# Emissivity desensitisation by a reflecting chamber plate

**Statement.** An opaque, grey, diffuse wafer of emissivity $e$ faces a cold plate of reflectivity $R$. The effective emissivity, defined as the wafer's radiosity (emitted plus reflected flux) divided by the blackbody flux $E_b=\sigma T^4$ at wafer temperature $T$, is

$$e_{\rm eff}=\frac{e}{1-R(1-e)} .$$

Its relative sensitivity to emissivity drift, at fixed $R$, is

$$S=\frac{d\ln e_{\rm eff}}{d\ln e}=\frac{1-R}{1-R+Re}=1-R\,e_{\rm eff}.$$

**Premises.** $0<e\le 1$ and $0\le R<1$. The surfaces are parallel and unbounded, so all radiation leaving one reaches the other. Each is uniform, the plate is also opaque, grey and diffuse, the gas between them is transparent, and the plate's own emission is set to zero.

## Smallest model: two fluxes

Let $j$ be the flux leaving the wafer and $g$ the flux leaving the plate, both divided by $E_b$. The wafer reflects the fraction $1-e$ of $g$, and the plate reflects the fraction $R$ of $j$:

$$\begin{pmatrix}1&-(1-e)\\-R&1\end{pmatrix}\begin{pmatrix}j\\g\end{pmatrix}=\begin{pmatrix}e\\0\end{pmatrix}.$$

The determinant is $1-R(1-e)>0$, so the solution is unique: $j=e/[1-R(1-e)]=e_{\rm eff}$ and $g=Rj$.

Differentiating the two equations with respect to $e$ at fixed $R$ leaves the matrix unchanged and replaces the right-hand side by $(1-g,\,0)^T$. Hence

$$\frac{dj}{de}=\frac{1-g}{1-R(1-e)},\qquad S=\frac{e}{j}\frac{dj}{de}=1-g=1-R\,e_{\rm eff}.$$

Inserting $e_{\rm eff}$ gives the quotient in the statement. A rise in $e$ adds emission in proportion to $1$ and removes reflection in proportion to $g$; the difference $1-g$ is the remaining sensitivity.

## Numbers and comparison

Take a model nitride-coated wafer with assumed emissivity $e=$ 0.5, facing a reflector dulled to $R=$ 0.8. The middle column solves the two flux equations and their derivatives numerically; the last evaluates the general statement.

| Quantity | Two-flux model | General statement |
|---|---|---|
| $e_{\rm eff}$ | 0.8333 | 0.8333 |
| $S$ | 0.3333 | 0.3333 |

For a finite drift to an assumed emissivity of 0.6, $e$ rises by 20.0 %, while $e_{\rm eff}$ rises by 5.88 %. The same ratio follows from integrating the sensitivity:

$$\ln\frac{e_{\rm eff}(e_2)}{e_{\rm eff}(e_1)}=\int_{e_1}^{e_2}\frac{S(e)}{e}\,de .$$

## Consequences

**Dulling weakens the protection.** Differentiation at fixed $e$ gives

$$\frac{\partial S}{\partial R}=-\frac{e}{(1-R+Re)^2}<0 .$$

With an assumed initial reflectivity of 0.95, the model wafer at $e=$ 0.5 has $S=$ 0.0952; dulling to 0.8 raises this to 0.333.

**Limits.** For $R=0$, $e_{\rm eff}=e$ and $S=1$. For $R\to1$ at fixed $e>0$, $e_{\rm eff}\to1$ and $S\to0$.

The loss of protection on dulling, and its complete absence at $R=0$, appear when $e_{\rm eff}$ is plotted against $e$ on logarithmic axes, where the local slope $d\ln e_{\rm eff}/d\ln e$ is $S$. The plate reflectivity is held at $R=$ 0.95, 0.8 or 0 along each curve. At any given $e$ the curve is flatter for the more reflecting plate, and all three meet at $e_{\rm eff}=1$ for a black wafer.

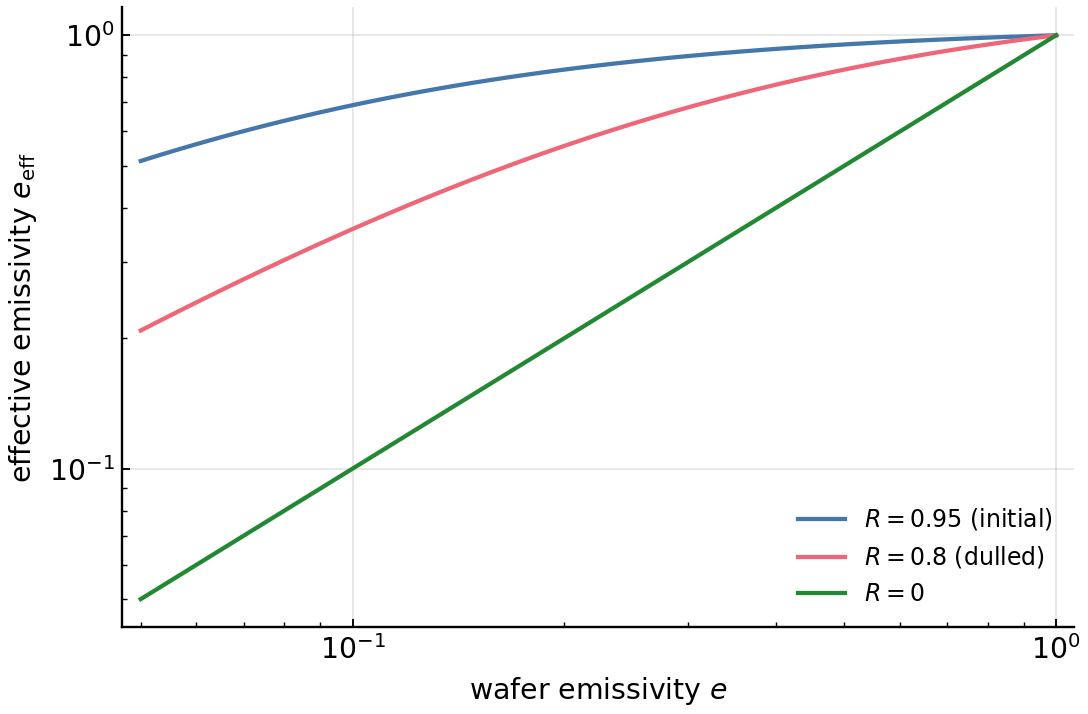

**Net heat loss is a different quantity.** The wafer's net radiative loss is $(j-g)E_b=(1-R)\,e_{\rm eff}E_b$. Since $1-R$ does not depend on $e$, this loss at fixed $T$ has the same relative sensitivity $S$.